## Two derivative thresholds in a one-subband MOSFET

**Model.** I reduce an n-channel InGaAs MOSFET to one electron subband and three capacitors. My premises are:

- The subband is parabolic and spin-degenerate, with mass $m^*$ and Boltzmann occupation. Its edge $E_0$ moves rigidly with the channel potential $\psi$, where $q\psi=E_F-E_0$ and $q>0$ is the elementary charge.
- The oxide, body and trap capacitances per area, $C_{ox}$, $C_b$ and $C_{it}$, are constant. The traps stay in equilibrium during the gate sweep.
- The mobility $\mu$ is constant, and I work to first order in the drain voltage $V_d>0$, without series resistance.

With $\phi_t=kT/q$, the sheet density and the charge balance are

$$N_s=N_0e^{\psi/\phi_t},\qquad N_0=\frac{m^*kT}{\pi\hbar^2},$$

$$C_{ox}(V_g-V_0-\psi)=(C_b+C_{it})\psi+qN_s.\tag{1}$$

The constant $V_0$ absorbs the work-function difference and the charge present outside the subband at $\psi=0$.

**Closed form.** I define

$$n=1+\frac{C_b+C_{it}}{C_{ox}},\qquad Q=\frac{qN_s}{nC_{ox}\phi_t},\qquad V_t=V_0+n\phi_t\ln\frac{nC_{ox}\phi_t}{qN_0}.$$

Dividing (1) by $nC_{ox}\phi_t$ and eliminating $\psi$ gives

$$v\equiv\frac{V_g-V_t}{n\phi_t}=Q+\ln Q,\tag{2}$$

so $Q=W(e^v)$, with $W$ the principal branch of Lambert's function. For width $w$ and length $L$, the drain current is $I_d=I_0Q$, where $I_0=\mu(w/L)nC_{ox}\phi_tV_d$.

From (2), $dQ/dv=Q/(1+Q)$. With $g_m=dI_d/dV_g$,

$$\frac{g_m}{I_d}=\frac{1}{n\phi_t(1+Q)},$$

which approaches its upper bound $1/(n\phi_t)$ as $Q\to0$. Differentiating $g_m$ and $g_m/I_d$, I find

$$\frac{d^2I_d}{dV_g^2}=-I_0\frac{d}{dV_g}\frac{g_m}{I_d}=\frac{I_0}{(n\phi_t)^2}\,\frac{Q}{(1+Q)^3}.\tag{3}$$

The peak of $d^2I_d/dV_g^2$ and the steepest fall of $g_m/I_d$ therefore belong to the same curve. Since $Q$ rises with $V_g$ and

$$\frac{d}{dQ}\frac{Q}{(1+Q)^3}=\frac{1-2Q}{(1+Q)^4},$$

both lie at $Q=1/2$. There $g_m/I_d$ is $2/3$ of its upper bound, and the gate voltage is

$$V^*=V_t-\left(\ln2-\tfrac12\right)n\phi_t,\tag{4}$$

with $\ln2-\tfrac12$ = 0.193.

**Numbers.** At 300 K I assume $m^*$ = 0.05 electron masses, $C_{ox}$ = 0.5 µF/cm², $C_b$ = 0.05 µF/cm², $V_0$ = 0.3 V and the two trap capacitances below. The results are the model's, not the material's. I locate both extrema numerically from (1), using $\psi$ as the curve parameter, and compare them with (4).

| Quantity | $C_{it}$ = 0 | $C_{it}$ = 0.2 µF/cm² |
|---|---|---|
| $n$ | 1.10 | 1.50 |
| $V_t$ (mV) | 248.7 | 242.0 |
| $V^*$ from (4) (mV) | 243.2 | 234.5 |
| Peak of $d^2I_d/dV_g^2$ (mV) | 243.2 | 234.5 |
| Steepest fall of $g_m/I_d$ (mV) | 243.2 | 234.5 |
| $N_s/N_0$ at the peak | 0.0822 | 0.112 |
| $Q$ at the peak | 0.500 | 0.500 |
| $n\phi_tg_m/I_d$ at the steepest fall | 0.667 | 0.667 |

The traps widen $V_t-V^*$ from 5.49 to 7.49 mV, in proportion to $n$, and the two thresholds stay together.

The plot below shows $g_m/I_d$, divided by its upper bound, and $d^2I_d/dV_g^2$, divided by its peak value, against the reduced gate voltage $v$. In these variables both trap capacitances give the same pair of curves. The second derivative peaks at $V_g=V^*$, or $v$ = −0.193, just where $g_m/I_d$ falls most steeply and passes through $2/3$ of its bound.

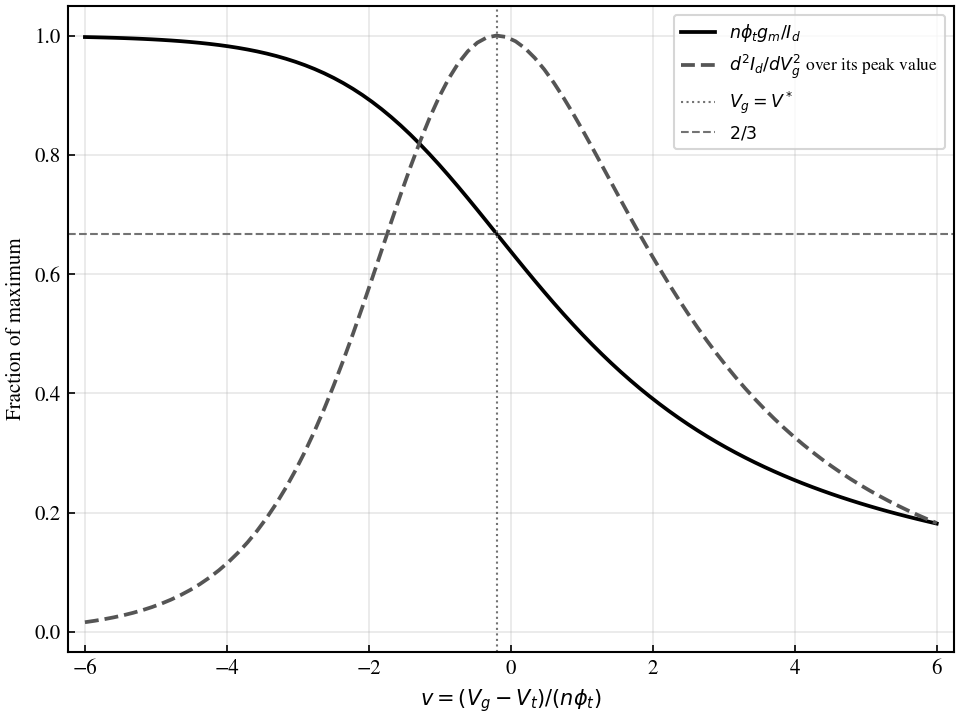

**General statement.** My derivation of (3) and (4) used (2) and $I_d=I_0Q$. It thus holds for any transistor obeying these two relations with constant $n$, $V_t$ and $I_0$; the one-subband model supplies particular values of the constants.

Conversely, suppose a positive, rising current satisfies the first equality in (3) over an interval, with constant $I_0>0$. Integrating twice gives

$$\frac{I_d}{I_0}+\ln\frac{I_d}{I_0}=aV_g+b,\qquad a>0.$$

This is (2) with $n\phi_t=1/a$ and $V_t=-b/a$. For $I_d\propto Q$, the charge law is therefore equivalent to the proportionality of the two derivative curves.